# Diluting a silica slurry at fixed pH: the one-third-power salt law

A silica slurry polishes an oxide film. The slurry is diluted tenfold, and its pH is reset to the original value. Does the density of ionised silanol groups (silanolates, SiO⁻) on the film rise, fall or stay the same? By what factor does the removal rate change, and what change of pH would undo the effect?

At each **Predict**, stop and commit to a sign and a size before reading on.

## The model

1. The film is a plane with $\Gamma$ equivalent silanol sites per unit area. Of these, $N$ per unit area are ionised, a fraction $\theta=N/\Gamma$. Their charge is spread uniformly, $\sigma=-q_eN$, where $q_e$ is the elementary charge. There is no field inside the solid.
2. The sites are in equilibrium with the liquid through $\mathrm{SiOH}\rightleftharpoons\mathrm{SiO^-}+\mathrm{H^+}$, with one intrinsic acid constant $K_a$. No other ion binds.
3. The liquid is an ideal solution of monovalent point ions in a medium of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The Poisson–Boltzmann equation holds right up to the plane of the sites: this is Gouy–Chapman theory without a Stern layer. The double layer of the film does not overlap those of the particles.
4. The salt level $n=N_Ac$ is the number density of cations, equal to that of anions, in the bulk liquid outside the double layers; $c$ is the molar concentration. It includes the ions of any acid or base that sets the pH. Tenfold dilution means that $n$ is ten times smaller after the pH has been reset.
5. Removal is proportional to the equilibrium silanolate density of the film:

$$R=C\,P\,v\,w^{m}N. \tag{1}$$

Here $P$ is the pressure, $v$ the sliding speed, $w$ the abrasive loading and $m$ a fixed exponent. The coefficient $C$ is taken to be independent of $n$, pH, $\Gamma$ and $w$.

Pressure, speed and temperature $T$ stay fixed throughout. Until Step 7 the abrasive is topped up after dilution, so that $w$ is fixed too. With a prime marking the changed state, $R'/R=N'/N$.

## Step 1. What the sites respond to

**Predict.** The bulk pH is unchanged. Does that fix the degree of ionisation?

It does not, because the sites exchange protons with the liquid at the wall. Measure the potential $\psi$ from the bulk, and describe its negative surface value $\psi_0$ by the positive number

$$y=-\frac{q_e\psi_0}{k_BT}.$$

By the Boltzmann distribution, the proton activity at the wall is $a_He^{y}$, where $a_H=10^{-\mathrm{pH}}$ is the bulk activity. The law of mass action, $K_a=a_He^{y}\,\theta/(1-\theta)$, then gives

$$\frac{\theta}{1-\theta}=Ke^{-y},\qquad K\equiv\frac{K_a}{a_H}=10^{\,\mathrm{pH}-\mathrm{p}K_a}. \tag{2}$$

Fixing the pH fixes $K$. Anything that raises $y$ still draws protons to the wall and lowers $\theta$.

## Step 2. What the salt does

**Predict.** Hold the surface charge fixed and remove salt. Does $y$ rise or fall?

Let $x$ be the distance from the film and $u(x)=-q_e\psi/k_BT$. The cation density is $ne^{u}$ and the anion density is $ne^{-u}$, so Poisson's equation becomes

$$\frac{d^2u}{dx^2}=\kappa^2\sinh u,\qquad \kappa^2=8\pi\ell_Bn,\qquad \ell_B=\frac{q_e^2}{4\pi\varepsilon k_BT}.$$

The length $\ell_B$ is the Bjerrum length and $1/\kappa$ is the Debye length. Multiply by $du/dx$ and integrate inward from the bulk, where $u$ and its slope vanish. The decaying solution obeys

$$\frac{du}{dx}=-2\kappa\sinh\frac u2.$$

Gauss's law at the wall, $\sigma=-\varepsilon\,d\psi/dx$, reads $du/dx=-4\pi\ell_BN$ at $x=0$. Equating the two slopes gives the Grahame relation,

$$N=2N_*\sinh\frac y2,\qquad N_*=\sqrt{\frac{n}{2\pi\ell_B}}. \tag{3}$$

Less salt means a smaller $N_*$, so the same charge requires a larger $y$.

This settles the sign. As functions of $y$, equation (2) gives an $N$ that falls, and equation (3) gives an $N$ that rises from zero without bound. They agree at a single value of $y$. Dilution lowers the rising function and leaves the falling one alone, so the solution moves to larger $y$ and smaller $N$. **The surface becomes less charged, its potential becomes more negative, and removal slows.**

## Step 3. Finding the exponent

**Predict.** Equation (3) contains $\sqrt n$. Does $N$ therefore scale as $n^{1/2}$?

That scaling would hold at fixed potential. Here $y$ rises on dilution and offsets part of the loss, so expect a smaller exponent. To find it, rearrange (2) and square (3):

$$N=\Gamma K(1-\theta)\,e^{-y},\qquad N^2=N_*^2\,e^{y}\,(1-e^{-y})^2.$$

In the product, the leading exponentials cancel:

$$N^3=\frac{n\Gamma K}{2\pi\ell_B}\,(1-\theta)\,(1-e^{-y})^2. \tag{4}$$

Now add two premises. The surface is **weakly ionised**, $\theta\ll1$, and it is **highly charged**, $e^{-y}\ll1$. The last two factors of (4) then tend to one, and $N$ tends to

$$\boxed{N_0=\left(\frac{n\,\Gamma}{2\pi\ell_B}\right)^{1/3}10^{(\mathrm{pH}-\mathrm{p}K_a)/3}} \tag{5}$$

By (1), the removal rate inherits this law: $R\propto n^{1/3}\,10^{\mathrm{pH}/3}$.

The cube has a physical reading. For a highly charged surface, (3) gives a cation density at the wall of $ne^{y}=2\pi\ell_BN^2$, which is set by the charge alone. Protons make up a share of these cations proportional to $a_H/n$. The proton activity at the wall is therefore proportional to $N^2a_H/n$. Mass action makes $N$ inversely proportional to that activity, so $N^3\propto n/a_H$.

**Predict.** Can a surface be weakly ionised and highly charged at once?

It can, because the first condition compares $N$ with $\Gamma$ and the second compares it with $N_*$. Define $b=N_*/\Gamma$. In the limit (5), equation (2) becomes $\theta=Ke^{-y}$, and the limiting values are

$$\theta_0=(b^2K)^{1/3},\qquad e^{-y_0}=(b/K)^{2/3}. \tag{6}$$

Both are small when

$$b\ll K\ll b^{-2}. \tag{7}$$

This window exists when $b\ll1$. Together with the five premises of the model, it is the range of validity of the law.

## Step 4. Five changes, by reasoning

For any change within the window, (5) gives

$$\frac{R'}{R}=\left(\frac{n'}{n}\,\frac{\Gamma'}{\Gamma}\right)^{1/3}10^{\Delta\mathrm{pH}/3}. \tag{8}$$

**Predict** the rate ratio for each of these changes, all made from the same starting state.

- **A.** Dilute tenfold at fixed pH.
- **B.** Double the salt at fixed pH.
- **C.** Dilute tenfold and raise the pH by one unit.
- **D.** Dilute tenfold and lower the pH by one unit.
- **E.** Keep the slurry, but use a film with half as many silanol sites.

**A.** The ratio is $10^{-1/3}$, or 0.464: a loss of 54 percent. By (6), $y$ rises by $\tfrac13\ln10$. The pH at the wall, $\mathrm{pH}-y/\ln10$, thus falls by one third of a unit although the bulk pH has not moved.

**B.** More salt lowers $y$ and lets more sites ionise. The ratio is $2^{1/3}$, a gain of 26 percent.

**C.** Salt and protons are both ten times scarcer, so $n/a_H$ is unchanged and the ratio is 1. One pH unit compensates for one decade of salt.

**D.** Now $n/a_H$ falls a hundredfold. The ratio is $10^{-2/3}$, or 0.215.

**E.** The rate does not halve. A smaller charge attracts fewer protons, so the ionised fraction rises by $2^{2/3}$. The ratio is $2^{-1/3}$, or 0.794.

## Step 5. The same changes, by calculation

Take a model oxide with assumed values $\Gamma$ = 5 nm⁻² and $\mathrm{p}K_a$ = 7.5, in a liquid with an assumed $\varepsilon_r$ = 80. The numerical results below belong to this model system. The starting conditions are $T$ = 300 K, pH 8.5 and $c$ = 20 mol/m³.

These give $\ell_B$ = 0.696 nm, $b$ = 0.0105 and $K$ = 10. The ends of window (7), $K=b$ and $K=b^{-2}$, lie at pH 5.5 and pH 11.5, on either side of the starting pH.

To check the predictions, drop the two limiting premises and solve (2) and (3) together. This full model is one equation for $y$:

$$2b\sinh\frac y2=\frac{1}{1+e^{y}/K}. \tag{9}$$

At the root, either side equals $\theta$.

**Predict.** Is the full-model density above or below $N_0$?

It is below, since both correction factors in (4) are less than one. The root is $y$ = 4.51, so $e^{-y}$ = 0.0110 and $\theta$ = 0.0990. The density is $N$ = 0.495 nm⁻², against $N_0$ = 0.516 nm⁻².

For each change, rescale $b\propto\sqrt n/\Gamma$ and $K\propto10^{\mathrm{pH}}$, solve (9) again and form $N'=\Gamma'\theta'$.

| Change | $y'$ | $\theta'$ | $R'/R$ from (8) | $R'/R$ from (9) |
|---|---|---|---|---|
| A: $n/10$ | 5.31 | 0.0470 | 0.464 | 0.475 |
| B: $2n$ | 4.26 | 0.123 | 1.260 | 1.246 |
| C: $n/10$, pH up 1 | 6.81 | 0.0996 | 1.000 | 1.006 |
| D: $n/10$, pH down 1 | 3.81 | 0.0218 | 0.215 | 0.220 |
| E: $\Gamma/2$ | 4.01 | 0.153 | 0.794 | 0.774 |

The two ratios agree within 3 percent in every row. In change A the surface potential goes from −117 mV to −137 mV. Its magnitude grows by 20.7 mV, against the predicted $(k_BT/3q_e)\ln10$ = 19.8 mV.

## Step 6. Changing the starting pH

**Predict.** In row A the full model keeps more of the rate than the law predicts. Could some other starting pH make it keep less?

Take logarithmic differentials of (2) and (3) at fixed $\Gamma$, with $t=\tanh(y/2)$:

$$\frac{d\ln N}{1-\theta}=d\ln K-dy,\qquad d\ln N=\frac12\,d\ln n+\frac{dy}{2t}.$$

Eliminating $dy$ leaves

$$\left(2t+\frac1{1-\theta}\right)d\ln N=d\ln K+t\,d\ln n. \tag{10}$$

The local salt exponent at fixed pH is therefore

$$s=\frac{\partial\ln N}{\partial\ln n}=\left[2+\frac{1}{t(1-\theta)}\right]^{-1}. \tag{11}$$

Since $0<t(1-\theta)<1$, it follows that $0<s<\tfrac13$. Integrating over one decade of $n$ gives

$$10^{-1/3}<\frac{N'}{N}<1$$

at any starting pH. The answer is no: within this model, the one-third-power law bounds the loss on dilution.

**Predict.** Repeat the tenfold dilution at pH 5.5 and at pH 11. Is the response stronger or weaker than at pH 8.5?

At the low pH the potential is small, which reduces $t$. At the high pH many sites are already ionised, which reduces $1-\theta$. By (11), expect a weaker response on both sides. Solving (9) confirms it; $y$, $\theta$ and $s$ are listed before dilution.

The plot below follows the rate ratio for a tenfold dilution from $c$ = 20 mol/m³ across the pH range, with $\Gamma$, $\mathrm{p}K_a$ and the abrasive loading fixed. The full-model curve comes close to $10^{-1/3}$ = 0.464 in the middle of window (7), rises away from it on both sides and never falls below it. The table gives three points on this curve.

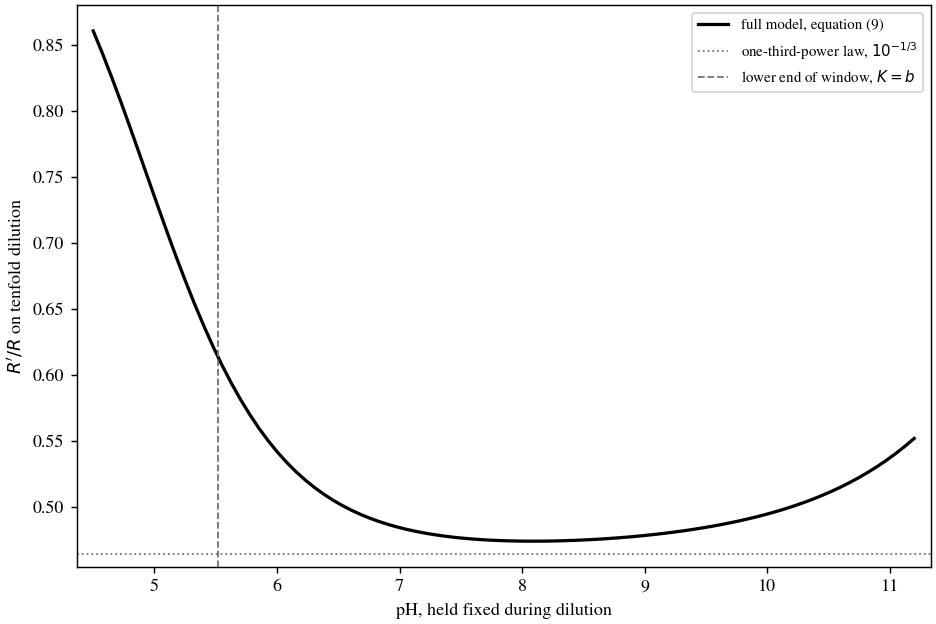

| pH | $y$ | $\theta$ | $s$ | $R'/R$ on dilution |
|---|---|---|---|---|
| 5.5 | 0.543 | 0.00577 | 0.173 | 0.617 |
| 8.5 | 4.51 | 0.0990 | 0.319 | 0.475 |
| 11 | 7.89 | 0.542 | 0.239 | 0.537 |

**Predict.** In the full model, does restoring the rate after dilution take more or less than one pH unit?

Setting $d\ln N=0$ in (10) gives $d\ln K=-t\,d\ln n$. Because $t<1$, it takes less. At fixed $N$, equation (3) requires $\sinh(y'/2)=\sqrt{10}\,\sinh(y/2)$, and (2) then gives

$$\Delta\mathrm{pH}=\frac{2\,\operatorname{arsinh}\!\left[\sqrt{10}\,\sinh(y/2)\right]-y}{\ln10}.$$

Starting from pH 8.5, this is 0.991. A whole unit slightly overcompensates, as row C shows.

## Step 7. Diluting the abrasive as well

**Predict.** The abrasive is no longer topped up, so $w$ falls tenfold along with $n$. What is the rate ratio at fixed pH?

In (1) the loading factor multiplies the site density. Within window (7),

$$\frac{R'}{R}=10^{-m}\cdot10^{-1/3}. \tag{12}$$

Assume $m$ = 1, so that each particle contributes equally whatever the loading. The ratio is then 0.0464 from (12) and 0.0475 from the full model. The salt accounts for the factor $10^{-1/3}$, and the loss of particles for the remaining factor of one tenth.

**Predict.** Can the law be used to choose a pH that restores this rate?

Formally, it asks for $\Delta\mathrm{pH}=3m+1$, which is 4 units here. That would multiply the starting $\theta_0$ by $10^m$ and give $\theta_0$ = 1.03, more silanolates than there are sites. The premise of weak ionisation is violated, so the law makes no such prediction. The compensation it does support has two parts: restore the abrasive loading, and raise the pH by one unit for the decade of salt removed.